In a Bader partition, each point in a molecule belongs to the atom reached by walking uphill in electron density. Between two nuclei A and B, the boundary lies where the slopes towards each balance. The example is a model molecule A–B–A with prescribed, not self-consistent, densities. Atom A has a valence cloud (Q) and one of two alternative cores, broad (P) or compact (R), each holding two electrons.

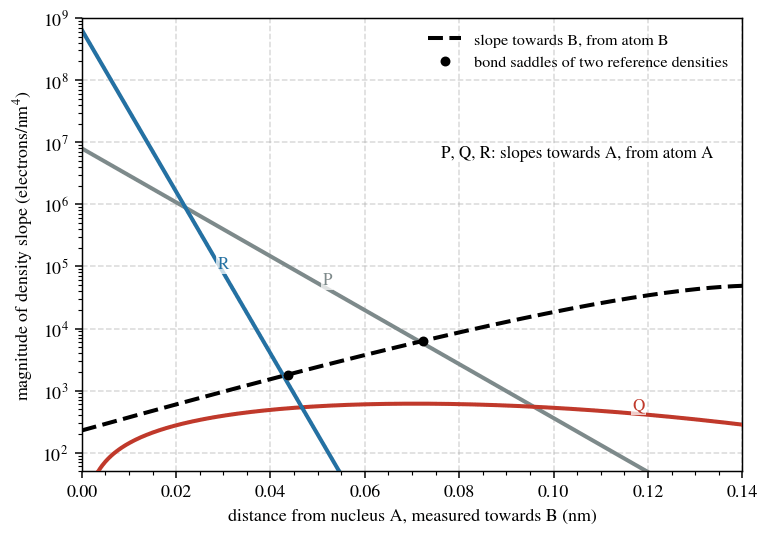

Each contribution is the steepest of the three over its own stretch: R beside the nucleus, P in the middle, Q farthest out. What counts for the boundary, however, is strength where the dashed curve must be matched. Q never reaches that curve, so the valence cloud alone gives A no region of its own. Either core supplies one, ending at a black dot.

At the nucleus R is about 80 times steeper than P, yet the dot on its line marks the smaller territory: its slope dies away too quickly. At the dot near P, B pulls with about $6\times10^3$ electrons/nm⁴ and Q answers with about $6\times10^2$. The broad core therefore supplies some nine tenths of the balancing slope. An artificial spike can give an atom a territory, but a correct border needs the core's real outer tail.